\paragraph{Beside the statement: a wrong attempt.}
The attempt below treats P\'olya's bound as proved for any shape, and the guarantee it reaches is wrong. Let $\Omega$ be a bounded, connected open region of volume $V$. Its Dirichlet levels $k_1\le k_2\le\dots$ solve $-\nabla^2\psi=k^2\psi$ with $\psi=0$ on the boundary. They are counted with multiplicity and without spin, and $N(k)$ is the number of levels not above $k$.

Model an Au nanocrystal as a hard-wall box, the rhombic dodecahedron
\begin{equation}\label{eq:cell}
|x|+|y|<b,\qquad |y|+|z|<b,\qquad |z|+|x|<b,
\end{equation}
with edge $a=\sqrt3\,b/2$ and volume $V_0=2b^3$. Assume $a=10$~nm, and hollow the crystal with a concentric cavity of the same shape and orientation, scaled by an assumed factor $s=0.9$. The remaining shell has $V=(1-s^3)V_0=834$~nm$^3$. Assume that it holds $2n$ non-interacting electrons of mass $m_e$, with $n=25000$. In the ground state the highest occupied orbital has the energy $E_n=\hbar^2k_n^2/2m_e$.

Place $M$ disjoint copies of the shell in a cube of side $L$, whose counting function is $N_L$. Dirichlet bracketing gives
\begin{equation}\label{eq:bracket}
Mn\le N_L(k_n)\le\frac{L^3k_n^3}{6\pi^2}.
\end{equation}
``Each copy takes up the volume $V$, whatever its shape,'' the attempt continues, ``so for $L\to\infty$''
\begin{equation}\label{eq:fault}
\frac{M}{L^3}\to\frac1V\qquad\mbox{(wrong)}.
\end{equation}
It concludes that $k_n\ge K$ is proved for every shape, where
\begin{equation}\label{eq:K}
K=\left(\frac{6\pi^2n}{V}\right)^{1/3},\qquad E_{\rm P}=\frac{\hbar^2K^2}{2m_e}.
\end{equation}
Its wrong answer is that bracketing guarantees $E_n\ge 5.58$~eV for the hollow crystal.

\paragraph{Beside the limit: the symptom.}
A shell is connected and too wide to fit into another's cavity. The filled outlines of disjoint shells are therefore disjoint too, and $MV_0\le L^3$. Yet (\ref{eq:fault}) demands $MV_0/L^3\to V_0/V=3.69$: the crystals would need more room than the cube contains.

\paragraph{Beside the bracketing: the faulty line.}
Both inequalities in (\ref{eq:bracket}) are sound. Extend the lowest $n$ eigenfunctions of each copy by zero. They span an $Mn$-dimensional space on which the Rayleigh quotient is at most $k_n^2$, so the min--max principle gives the cube at least $Mn$ levels not above $k_n$.

The cube's levels are $\pi|\mathbf j|/L$, with $\mathbf j$ a triple of positive integers. Attach to each $\mathbf j$ the unit cube reaching from $\mathbf j-(1,1,1)$ to $\mathbf j$. For levels up to $k$ these cubes lie without overlap in an octant of radius $kL/\pi$, whence
\begin{equation}
N_L(k)\le\frac18\,\frac{4\pi}{3}\left(\frac{kL}{\pi}\right)^3=\frac{L^3k^3}{6\pi^2}.
\end{equation}
The faulty line is (\ref{eq:fault}), which assumes that the copies leave no finite fraction of space empty.

\paragraph{Beside the word ``tile'': the mended derivation.}
If the copies fill the fraction $\delta=\lim_{L\to\infty}MV/L^3$, then (\ref{eq:bracket}) yields
\begin{equation}\label{eq:pack}
k_n^3\ge\delta\,\frac{6\pi^2n}{V}.
\end{equation}
Suppose now that congruent copies of diameter $D$ tile space. Those that meet the concentric cube of side $L-2D$ cover it and lie inside the large cube. Hence $(L-2D)^3\le MV\le L^3$ and $\delta=1$. This proves P\'olya's bound for tiling domains, for every $n$:
\begin{equation}\label{eq:polya}
k_n^3\ge\frac{6\pi^2n}{V},\qquad\mbox{equivalently}\qquad N(k)\le\frac{Vk^3}{6\pi^2}.
\end{equation}
The Weyl volume term thus bounds the count from above. In the plane a quarter disc replaces the octant, so $N_L(k)\le L^2k^2/4\pi$, and a tile of area $A$ obeys $k_n^2\ge4\pi n/A$.

The region (\ref{eq:cell}) is the Voronoi cell of the face-centred cubic lattice generated by $(b,b,0)$, $(b,0,b)$ and $(0,b,b)$, so the solid crystal tiles. Shells on the same sites reach $\delta=1-s^3=0.271$, the largest value that $MV_0\le L^3$ permits.

\paragraph{Beside ``any shape'': the bound without tiling.}
For orthonormal eigenfunctions $\psi_j$ define
\begin{equation}
F(\mathbf q)=\frac1{(2\pi)^3}\sum_{j=1}^n\left|\int_\Omega\psi_j\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r\right|^2 .
\end{equation}
Bessel's inequality gives $0\le F\le V/(2\pi)^3$, and Parseval's theorem gives $\int F\,d^3q=n$ and $\int q^2F\,d^3q=\sum_{j\le n}k_j^2$. Let $F_0$ equal $V/(2\pi)^3$ for $q<K$ and zero elsewhere; by (\ref{eq:K}) its integral is also $n$. At every $\mathbf q$ we have $(q^2-K^2)(F-F_0)\ge0$, and integration gives
\begin{equation}
\sum_{j=1}^nk_j^2\ge\int q^2F_0\,d^3q=\frac{VK^5}{10\pi^2}=\frac35\,nK^2 .
\end{equation}
Since $k_n^2$ is at least the mean of these $n$ terms, the Berezin--Li--Yau bound follows for any $\Omega$:
\begin{equation}\label{eq:bly}
k_n^2\ge\frac35\left(\frac{6\pi^2n}{V}\right)^{2/3}.
\end{equation}
It is stronger than (\ref{eq:pack}) when $\delta<(3/5)^{3/2}=0.465$, as for this shell.

\paragraph{Beside the numbers: the size of the error.}
For the solid model crystal the slip does no harm: (\ref{eq:polya}) applies with the volume $V_0$, and the same $2n$ electrons have $E_n\ge 2.34$~eV. For the hollow model crystal the two proved bounds are
\begin{equation}
E_n\ge\delta^{2/3}E_{\rm P}=2.34\ \mbox{eV},\qquad
E_n\ge\frac35E_{\rm P}=3.35\ \mbox{eV},
\end{equation}
from (\ref{eq:pack}) and (\ref{eq:bly}) respectively. The claimed 5.58~eV overstates what bracketing delivers by a factor of 2.39. It exceeds the better of the two bounds by 2.23~eV, a factor of $5/3$. Since both are lower bounds, this gap measures the unproved part of the claim and does not show that $E_n$ lies below $E_{\rm P}$.

The bracketing bound stays at the solid crystal's 2.34 eV as the cavity grows, while the claimed $E_{\rm P}$ climbs away from it, as the plot against $s$ at fixed $a=10$ nm and $n=25000$ shows. The Berezin–Li–Yau bound starts lower but rises in proportion to $E_{\rm P}$. It becomes the better of the two proved bounds beyond $s=0.812$, where $\delta$ falls below 0.465, and the model shell at $s=0.9$ lies in this range.

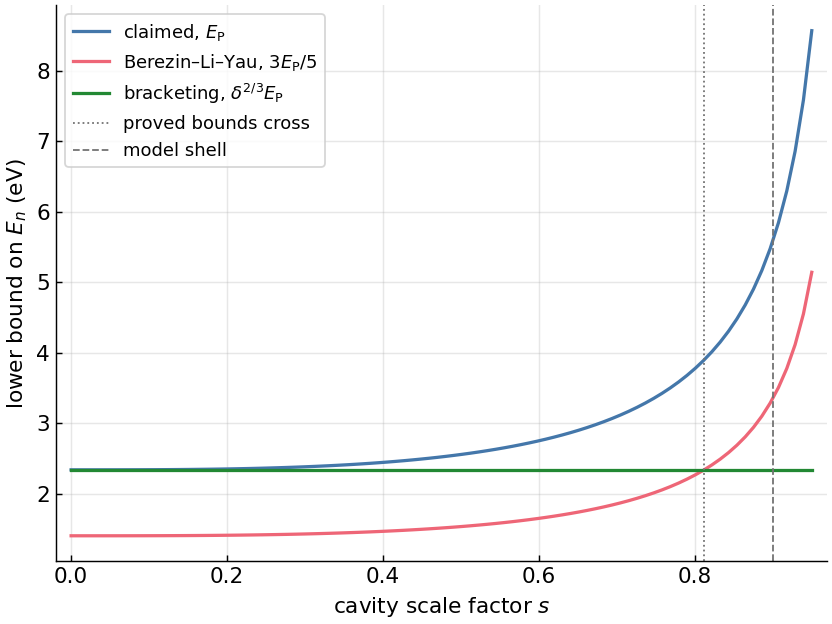

